# Appendix: When the lasso selects the right sensors

A soft sensor predicts a response from sensor readings over $n$ runs. The model is
$$y = X\beta + \varepsilon ,\qquad \varepsilon\sim N(0,\sigma^2 I),\quad \sigma>0 .$$
The number $p$ of sensors and the vector $\beta$ are fixed. The columns of $X$ are centred and scaled so that $C = X^TX/n$ has unit diagonal; the mean of $y$ is subtracted. All probabilities are conditional on $X$. The matrix $C$ is positive definite for each $n$ considered and tends to a positive definite limit as $n\to\infty$.

Index 1 marks the true sensors, those with $\beta_j\neq0$, and index 2 the irrelevant ones, so that $\beta_2=0$. Both groups are non-empty. The blocks of $C$ are $C_{11}, C_{12}, C_{21}, C_{22}$. Further,
$$s=\operatorname{sign}(\beta_1),\qquad \theta = C_{21}C_{11}^{-1}s .$$
The lasso estimate $\hat b$ minimises
$$J(b)=\frac{1}{2n}\lVert y-Xb\rVert^2+\lambda\sum_j|b_j| ,\qquad \lambda\ge 0 .$$
Sign recovery means $\operatorname{sign}(\hat b)=\operatorname{sign}(\beta)$ in every component, with $\operatorname{sign}(0)=0$. It is consistent if its probability tends to 1 as $n\to\infty$.

## Problem 1. Optimality conditions

Show that $J$ has one minimiser, and characterise it through the residual correlations $g=X^T(y-Xb)/n$.

**Solution.** The quadratic part of $J$ has Hessian $C$, which is positive definite. Hence $J$ is strictly convex and grows without bound as $\lVert b\rVert\to\infty$, so it has exactly one minimiser.

The derivative of $J$ at $b$ in the direction $h$ is
$$-\sum_j g_jh_j+\lambda\sum_{b_j\ne0}\operatorname{sign}(b_j)h_j+\lambda\sum_{b_j=0}|h_j| .$$
A convex function is minimal at $b$ if and only if this derivative is non-negative for every $h$. Taking $h$ along plus and minus each coordinate axis gives
$$g_j=\lambda\operatorname{sign}(b_j)\ \text{ if } b_j\neq0,\qquad |g_j|\le\lambda\ \text{ if } b_j=0 .$$
Conversely, under these conditions the terms with $b_j\ne0$ cancel, and each remaining term $\lambda|h_j|-g_jh_j$ is non-negative. The conditions are therefore necessary and sufficient.

## Problem 2. Sign recovery as two events

Let $w=X^T\varepsilon/n$, with blocks $w_1,w_2$, and let $v=w_2-C_{21}C_{11}^{-1}w_1$. Show that signs are recovered if and only if both of the following hold:

- (A) $\operatorname{sign}\big(\beta_1+C_{11}^{-1}(w_1-\lambda s)\big)=s$;
- (B) $|v_j+\lambda\theta_j|\le\lambda$ for every irrelevant sensor $j$.

Find the distribution of $v$ and show that (A) and (B) are independent for fixed $\lambda$.

**Solution.** Since $y=X_1\beta_1+\varepsilon$, a vector $b=(b_1,0)$ has residual correlations
$$g_1=w_1-C_{11}(b_1-\beta_1),\qquad g_2=w_2-C_{21}(b_1-\beta_1).$$
If signs are recovered, Problem 1 demands $g_1=\lambda s$, hence
$$b_1=\beta_1+C_{11}^{-1}(w_1-\lambda s).$$
The sign requirement on this vector is (A). Inserting it into $g_2$ gives
$$g_2=w_2-C_{21}C_{11}^{-1}w_1+\lambda C_{21}C_{11}^{-1}s=v+\lambda\theta ,$$
and the condition on the zero components is (B). Conversely, if (A) and (B) hold, the vector $(b_1,0)$ meets all conditions of Problem 1 and is the minimiser.

The vector $w$ is Gaussian with mean zero and covariance $\sigma^2C/n$. Therefore
$$\operatorname{Cov}(v,w_1)=\frac{\sigma^2}{n}\left(C_{21}-C_{21}C_{11}^{-1}C_{11}\right)=0 ,$$
$$\operatorname{Cov}(v)=\frac{\sigma^2}{n}S,\qquad S=C_{22}-C_{21}C_{11}^{-1}C_{12}.$$
Jointly Gaussian vectors with zero covariance are independent. Event (A) depends on $w_1$ and event (B) on $v$, so the events are independent for fixed $\lambda$. As the Schur complement of a positive definite matrix, $S$ is positive definite, so each $v_j$ has positive variance.

## Problem 3. The necessary condition

Show that $|\theta_j|\ge1$ for one irrelevant sensor limits the probability of sign recovery to at most $1/2$, even when $\lambda$ is chosen from the data. Deduce the necessary condition for consistency.

**Solution.** Let $\theta_j\ge1$. The upper inequality in (B) gives
$$v_j\le\lambda(1-\theta_j)\le0 .$$
For $\theta_j\le-1$ the lower inequality gives $v_j\ge-\lambda(1+\theta_j)\ge0$. In each case recovery forces a fixed sign on $v_j$, whatever the value of $\lambda\ge0$. Since $v_j$ is Gaussian with mean zero and positive variance, that sign has probability $1/2$. A data-driven choice of $\lambda$ cannot enlarge this event.

If the limit of $|\theta_j|$ exceeds 1, then $|\theta_j|>1$ for all sufficiently large $n$, and the bound $1/2$ applies to all of them. Consistent sign recovery therefore requires
$$\max_j\left|\left(C_{21}C_{11}^{-1}\operatorname{sign}(\beta_1)\right)_j\right|\le1$$
for the limiting matrix. If $C$ is the same for every $n$, equality is excluded as well, because the bound $1/2$ covers $|\theta_j|=1$.

## Problem 4. The sufficient condition

Suppose that in the limit $\max_j|\theta_j|=1-\eta$ with $\eta>0$. Show that sign recovery is consistent if $\lambda\to0$ and $n\lambda^2\to\infty$.

**Solution.** For large $n$, $|\theta_j|\le1-\eta/2$ for every irrelevant $j$. Event (B) then follows from $|v_j|\le\lambda\eta/2$ for all $j$. Because $S_{jj}\le C_{jj}=1$, Chebyshev's inequality and the union bound over the $q$ irrelevant sensors give
$$P(\text{(B) fails})\le\frac{4q\sigma^2}{n\lambda^2\eta^2}\to0 .$$
For (A), the covariance of $w_1$ is $\sigma^2C_{11}/n\to0$, while $\lambda\to0$ and $C_{11}^{-1}$ converges. The shift $C_{11}^{-1}(w_1-\lambda s)$ thus tends to zero in probability. The components of $\beta_1$ are fixed and non-zero, so their signs survive with probability tending to 1.

A suitable penalty is $\lambda=\lambda_1n^{-1/4}$ with fixed $\lambda_1>0$, for which $n\lambda^2=\lambda_1^2\sqrt n$. The strict inequality $\max_j|\theta_j|<1$ is the *strict irrepresentable condition*.

## Problem 5. Two true sensors and one decoy

Two true sensors have correlation $c$. A decoy has correlation $r>0$ with each of them. Evaluate the strict condition for effects of equal sign and of opposite sign, and show that it can fail.

**Solution.** Here
$$C_{11}=\begin{pmatrix}1&c\\c&1\end{pmatrix},\qquad C_{21}=(r,\ r).$$
The vector $(1,1)^T$ is an eigenvector of $C_{11}$ with eigenvalue $1+c$, and $(1,-1)^T$ is one with eigenvalue $1-c$. For two positive effects
$$\theta=\frac{2r}{1+c},$$
and two negative effects reverse its sign. Since $1+c>0$, the strict condition for equal signs is
$$2r<1+c .$$
For opposite signs $\theta=\pm(r-r)/(1-c)=0$, and the condition holds.

The correlations must also leave $C$ positive definite. Its determinant is $(1-c)(1+c-2r^2)$, which requires $r^2<(1+c)/2$. The strict condition therefore fails for
$$\frac{1+c}{2}\le r<\sqrt{\frac{1+c}{2}} .$$
This interval is non-empty because $0<(1+c)/2<1$.

## Problem 6. The decoy without noise

In Problem 5 let both effects equal $\beta_0>0$, let $2r>1+c$, and set $\varepsilon=0$. Find the lasso estimate for every $\lambda>0$.

**Solution.** Exchanging the true sensors leaves $J$ unchanged, so the unique minimiser has the form $(b,b,d)$. Suppose first that $b>0$ and $d>0$. Problem 1 gives
$$(1+c)(\beta_0-b)-rd=\lambda,\qquad 2r(\beta_0-b)-d=\lambda .$$
Eliminating $d$ yields
$$b=\beta_0-\frac{\lambda(1-r)}{1+c-2r^2},\qquad d=\frac{\lambda(2r-1-c)}{1+c-2r^2}.$$
The denominator is positive by Problem 5, so $d>0$. The coefficient $b$ is positive for
$$\lambda<\lambda_0=\frac{\beta_0(1+c-2r^2)}{1-r}.$$

For $\lambda_0\le\lambda<2r\beta_0$ the solution is $b=0$, $d=2r\beta_0-\lambda$. The residual correlation of each true sensor is then $\beta_0(1+c-2r^2)+r\lambda$. It is positive, and it is at most $\lambda$ precisely because $\lambda\ge\lambda_0$. The range is non-empty, since $\lambda_0<2r\beta_0$ is equivalent to $1+c<2r$.

For $\lambda\ge2r\beta_0$ all coefficients vanish. As the penalty is lowered from there, the decoy enters first, and it stays in the model for every $\lambda$ down to zero. The false selection is thus caused by the correlations and needs no noise.

## Problem 7. Two furnace zones and an intermediate thermocouple

In a model furnace, the temperatures $T_1,T_2$ of two zones determine the thickness of a deposited film. Over the recorded runs both have standard deviation $s_T$ and correlation $c$, with $|c|<1$. A thermocouple between the zones reads, after centring,
$$z=aT_1+(1-a)T_2+u,\qquad 0<a<1 .$$
The local disturbance $u$ has standard deviation $\delta>0$, is uncorrelated with both zones in the recorded data, and does not affect the film.

(a) When does the strict condition hold?

(b) Compare two thermocouples at $a=1/2$ with disturbances of 0.5 K and 2 K. The assumed model parameters are these two disturbances, $s_T$ = 2 K, $c$ = 0.3, an effect $\beta_0$ = 1 nm per standard deviation of each zone, and thickness noise $\sigma$ = 1 nm. There are 400 runs, and the penalty is $\lambda$ = 0.4 nm.

**Solution to (a).** The variance of the reading is
$$s_z^2=s_T^2\left[1-2a(1-a)(1-c)\right]+\delta^2 .$$
The row $C_{21}C_{11}^{-1}$ holds the coefficients of the regression of the scaled decoy on the scaled zones. Since $u$ is uncorrelated with the zones, these are $(a,\,1-a)\,s_T/s_z$. For two positive effects their sum is
$$\theta=\frac{s_T}{s_z}.$$
The strict condition is $s_z>s_T$: the thermocouple reading must vary more than a zone temperature. In terms of the disturbance,
$$\delta^2>2a(1-a)(1-c)\,s_T^2 .$$
The right-hand side is largest at $a=1/2$, where the requirement becomes $\delta>s_T\sqrt{(1-c)/2}$. There $r=(1+c)s_T/(2s_z)$, and $s_z>s_T$ is the condition $2r<1+c$ of Problem 5. A smaller disturbance raises $\theta$, so a more faithful intermediate thermocouple is the more dangerous decoy.

If the zones act with opposite signs, $|\theta|=|2a-1|\,s_T/s_z$. The identity
$$1-2a(1-a)(1-c)-(2a-1)^2=2a(1-a)(1+c)>0$$
then gives $|\theta|<1$ for every intermediate position.

**Solution to (b).** The critical disturbance is $s_T\sqrt{(1-c)/2}$ = 1.18 K. By Problem 2, $v$ has standard deviation
$$\tau=\frac{\sigma}{\sqrt n}\sqrt{1-\frac{2r^2}{1+c}}=\frac{\sigma\delta}{s_z\sqrt n}.$$
With the standard normal distribution function $\Phi$, the probability of event (B) is
$$P_B=\Phi\!\left(\frac{(1-\theta)\lambda}{\tau}\right)-\Phi\!\left(-\frac{(1+\theta)\lambda}{\tau}\right).$$
The value of $2r$ is to be compared with $1+c$ = 1.30.

| $\delta$ (K) | $s_z$ (K) | $2r$ | $\theta$ | $P_B$ |
|---|---|---|---|---|
| 0.5 | 1.69 | 1.54 | 1.18 | 3.04 × 10⁻⁷ |
| 2 | 2.57 | 1.01 | 0.778 | 0.989 |

*Thermocouple with the small disturbance.* Here $\theta>1$ and the condition fails. Sign recovery has at most the probability $P_B$ in the table, and by Problem 3 no other choice of $\lambda$ lifts it above $1/2$. Without noise, Problem 6 gives $\lambda_0$ = 0.496 nm, which lies above the chosen penalty. The coefficients are then 0.193 nm for each zone and 0.842 nm for the thermocouple, per standard deviation. The decoy receives a larger coefficient than either cause.

*Thermocouple with the large disturbance.* Here $\theta<1$ and the condition holds. For event (A), each zone estimate has mean $\beta_0-\lambda/(1+c)$ and variance $\sigma^2/[n(1-c^2)]$. The union bound gives
$$P_A\ge1-2\,\Phi\!\left(-\frac{\left[\beta_0-\lambda/(1+c)\right]\sqrt{n(1-c^2)}}{\sigma}\right).$$
By independence, $P_B$ times this bound is a lower bound on the probability of sign recovery; its value is 0.989. If the correlations stay fixed as runs accumulate, a penalty proportional to $n^{-1/4}$ drives the probability to 1 by Problem 4.

The plot below shows $P_B$ against the disturbance $\delta$ for three numbers of runs, with $a=1/2$, $s_T$ = 2 K, $c$ = 0.3, $\sigma$ = 1 nm and $\lambda$ = 0.4 nm held fixed. The curves cross at the critical disturbance of 1.18 K, where $P_B$ is practically $1/2$. More runs lower $P_B$ to the left of this value and raise it to the right, so the transition becomes steeper.

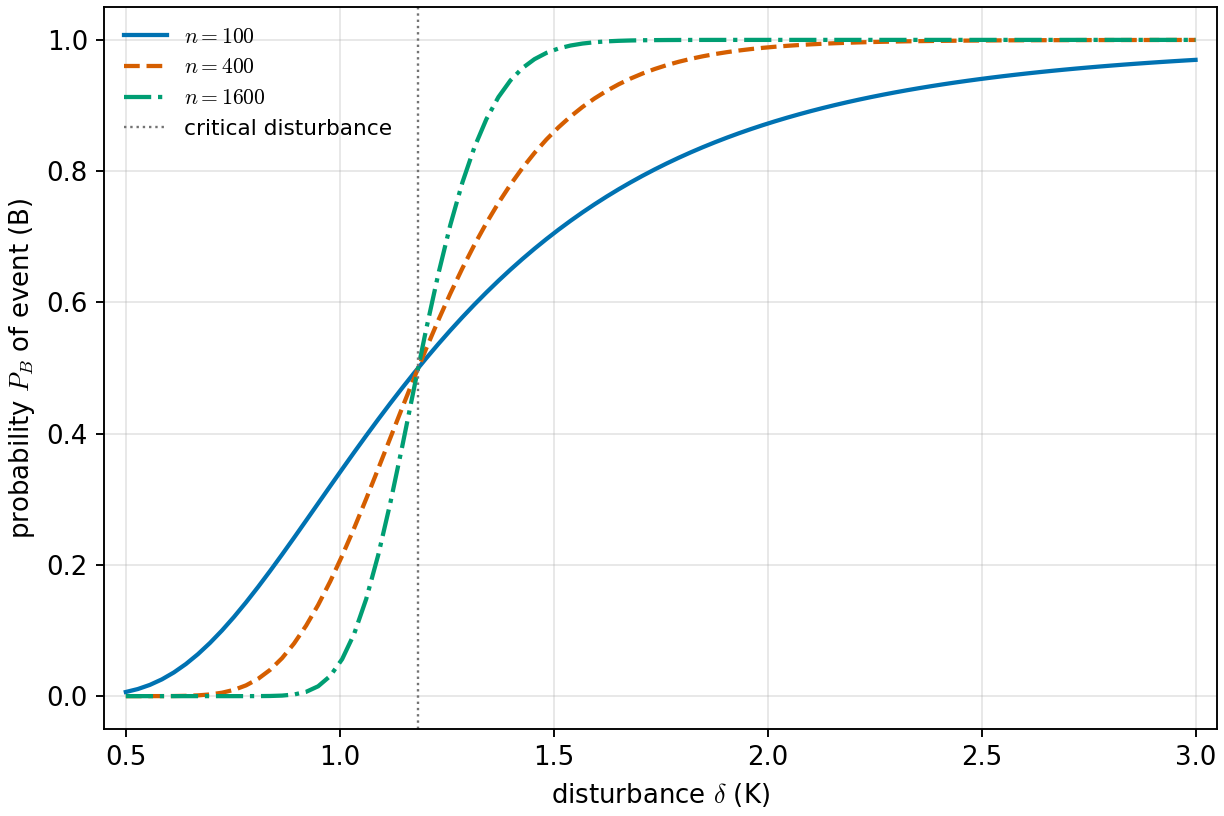

For two zones acting in the same direction and a thermocouple at $a=1/2$, the lasso can therefore recover the signs consistently, at fixed correlations, if and only if $2r<1+c$.